Haze from organic droplets growing on a polished wafer

Problem

An organic vapour condenses on a polished wafer as droplets on a fixed set of nuclei. I work with a model system, so the results belong to the model. Its assumed parameters are:

nucleus density N = 10¹⁰ cm⁻²
net captured flux per area of wafer J = 10⁸ molecules cm⁻² s⁻¹
volume per condensed molecule w = 0.5 nm³
real refractive index of the wafer n = 4
polarizability factor of a droplet, defined in step 2, β = 0.9

Linearly polarized light of wavelength λ = 532 nm falls normally on the wafer from a medium of index 1. I define the haze H as the power that the droplets scatter diffusely into the whole hemisphere above the wafer, divided by the incident power. I quote it in ppb, parts per 10⁹.

(a) Derive the droplet radius r and the haze H as functions of the exposure time t.
(b) Evaluate both after 24 h, and tabulate them from 12 h to 72 h.
(c) Find when the haze reaches a limit H* = 1 ppb.
(d) A second wafer differs from the first in its nucleus density and in nothing else. Its droplet haze after 24 h is H₂ = 0.3 ppb, a reading made up for this exercise. Find its nucleus density and the time at which it reaches the limit.

Premises

1. All droplets start from zero volume at t = 0 and remain hemispheres. None appears later, vanishes or merges with another.
2. The flux J is constant and is shared equally among the droplets, and w is constant.
3. The droplet positions are independent and uniformly distributed. I treat them as points for this purpose, which is the limit of a small covered fraction πNr².
4. With k = 2π/λ, I keep the lowest order in kr and nkr. Each droplet is then a point dipole, and I take it to be driven by the field of the bare wafer, without rescattering between droplets.
5. The wafer is flat, nonmagnetic and fills a half-space.

Solution

Step 1. Volume balance

By time t a unit area of wafer has captured Jt molecules. Their volume per area is a length, the thickness that the condensate would have as a uniform film:

d = Jwt.

Each droplet holds the volume V = d/N. A hemisphere has V = 2πr³/3, so

r = [3Jwt/(2πN)]^(1/3).   (1)

Step 2. Dipole moment of one droplet

Let the incident field have amplitude E₀ along x. The amplitude reflection coefficient at normal incidence is (1 − n)/(1 + n), so the field at the bare surface is τ₀E₀ with

τ₀ = 2/(1 + n).

Under premise 4 the field around a droplet follows from Laplace's equation in the droplet, the wafer and the medium above. The boundary conditions contain no length other than r. The field inside the droplet, as a function of position divided by r, is therefore the same at every size, and the dipole moment, which is the volume integral of the polarization, is proportional to V. Axial symmetry puts it along x. I write its amplitude as

μ = ε₀βVτ₀E₀,   (2)

with ε₀ the vacuum permittivity. This defines the dimensionless β. It includes the response of the wafer to the near field of the droplet, and it stays constant during growth because the shape does.

Step 3. Cross-section on the wafer

I measure the angle θ from the surface normal and the azimuth φ from x. By the reciprocity theorem, the far-field amplitude at distance R in a given polarization is k²μ|eₓ|/(4πε₀R). Here eₓ is the x component of the field produced at the bare surface by a unit plane wave of that polarization arriving from the direction of observation.

With q = √(n² − sin²θ), the Fresnel formulas give the tangential surface fields of unit s and p waves as

τₛ = 2 cosθ/(cosθ + q),
τₚ = 2q cosθ/(n² cosθ + q).

The projections on x have magnitudes τₛ|sinφ| and τₚ|cosφ|. I square the two far-field amplitudes, add them, multiply by R²/E₀² and insert (2):

dσ/dΩ = [k²βVτ₀/(4π)]² (τₛ² sin²φ + τₚ² cos²φ).

Both sin²φ and cos²φ integrate to π over the azimuth. The cross-section for the upper hemisphere is thus

σ = k⁴β²τ₀²GV²/(16π) = CV²/λ⁴,   (3)

where

G = ∫ (τₛ² + τₚ²) sinθ dθ, from θ = 0 to π/2,
C = π³β²τ₀²G.

To check the prefactor I remove the wafer by setting n = 1. Then τ₀ = τₛ = 1, τₚ = cosθ and G = 4/3, so σ = k⁴(βV)²/(12π). This is half the Rayleigh cross-section of a free dipole, as it should be for one hemisphere.

Step 4. Sum over droplets

Let M = NA droplets lie at positions xⱼ in a uniformly lit area A, and let Q be the in-plane part of the scattered wavevector. The intensity is that of one droplet times |Σ exp(−iQ·xⱼ)|². Averaging over independent positions gives

M + M(M − 1)|f(Q)|²,

where f(Q) is the mean of exp(−iQ·x) over A. The second term has the diffraction pattern of the lit area, and I count it with the specular beam. The first term is the diffuse part, in which the droplet powers add. Hence H = Mσ/A = Nσ, and (3) with V = 2πr³/3 = Jwt/N gives

H = (4π²/9) C N r⁶/λ⁴ = C (Jwt)²/(Nλ⁴).   (4)

Equations (1) and (4) answer (a). The volume of a droplet grows as t and its cross-section as V², while the number of droplets is fixed, so the haze grows as t². At a given condensed volume, doubling N halves V and quarters σ, which halves H.

Step 5. Numbers for (b)

In nanometres and seconds the data are N = 1.00 × 10⁻⁴ nm⁻² and Jw = 5.00 × 10⁻⁷ nm/s. For the assumed index, τ₀ = 0.400, and numerical integration gives G = 0.157. With the assumed β this makes C = 0.633.

At t = 24 h = 86400 s:

d = (5.00 × 10⁻⁷ nm/s)(86400 s) = 0.0432 nm,

V = (0.0432 nm)/(1.00 × 10⁻⁴ nm⁻²) = 432 nm³,

r = [3 × 432 nm³/(2π)]^(1/3) = 5.91 nm,

σ = 0.633 × (432 nm³)²/(532 nm)⁴ = 1.47 × 10⁻⁶ nm²,

H = (1.00 × 10⁻⁴ nm⁻²)(1.47 × 10⁻⁶ nm²) = 1.47 × 10⁻¹⁰ = 0.147 ppb.

Each droplet then holds V/w = 864 molecules. The same formulas give:

t = 12 h:  d = 0.0216 nm,  r = 4.69 nm,  H = 0.0369 ppb
t = 24 h:  d = 0.0432 nm,  r = 5.91 nm,  H = 0.147 ppb
t = 48 h:  d = 0.0864 nm,  r = 7.44 nm,  H = 0.590 ppb
t = 72 h:  d = 0.130 nm,  r = 8.52 nm,  H = 1.33 ppb

Each doubling of the time multiplies the radius by 2^(1/3) and the haze by 4.

Step 6. Time to the limit, (c)

Solving (4) for t gives

t* = λ² √(NH*/C)/(Jw).   (5)

Here λ² = 2.83 × 10⁵ nm² and √(NH*/C) = 3.98 × 10⁻⁷ nm⁻¹. Their product is the equivalent film thickness at the limit, 0.113 nm, so

t* = (0.113 nm)/(5.00 × 10⁻⁷ nm/s) = 2.25 × 10⁵ s = 62.5 h.

By (5), halving the flux doubles the allowed exposure, whereas doubling the haze limit lengthens it by a factor √2.

Step 7. The second wafer, (d)

At equal J, w and t, equation (4) makes the product NH the same on both wafers. Therefore

N₂ = (10¹⁰ cm⁻²)(0.147 ppb)/(0.3 ppb) = 4.91 × 10⁹ cm⁻².

The quadratic law gives the time to the limit directly from the reading:

t₂* = (24 h) √(H*/H₂) = 43.8 h.

The second wafer has fewer nuclei and reaches the limit sooner, although it collects the same volume per area at every moment. Its droplets then have a radius of 9.15 nm, from (1). Since J and N enter (4) through J²/N, finding N₂ required the known flux, while t₂* did not.

The haze curve of the second wafer lies above that of the first by the same factor, N/N₂ = 2.03, throughout the exposure. Both are the parabolas (4) in t, drawn for N = 10¹⁰ cm⁻² and N₂ = 4.91 × 10⁹ cm⁻² with J, w, C and λ held fixed. The second wafer crosses the limit H* = 1 ppb at 43.8 h, and the first at 62.5 h.

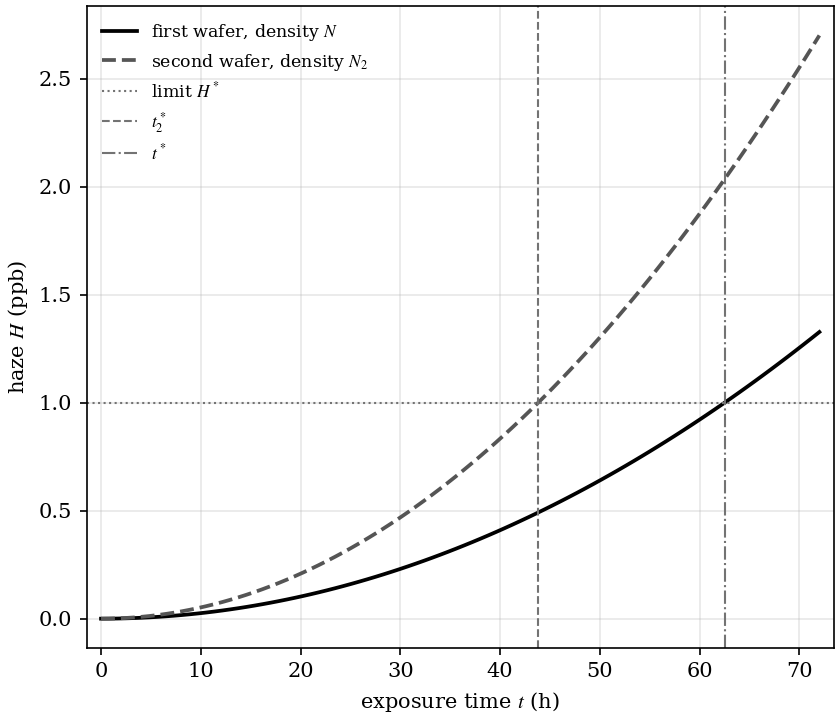

Step 8. Size of the expansion parameters

The covered fraction πNr² of premise 3 is 2.28 % on the first wafer at 72 h and 1.29 % on the second at t₂*.

For premise 4 I take the largest radius met above, 9.15 nm, for which kr = 0.108 and nkr = 0.432. At height z above the bare wafer, the incident and reflected waves add to

|E|² = τ₀²E₀² [1 + (n² − 1) sin²kz].

The mean of z² over a hemisphere is r²/5. To second order in kr, the mean of |E|² over the droplet volume therefore exceeds the surface value used in (2) by the fraction (n² − 1)(kr)²/5, which is 3.50 % at this radius.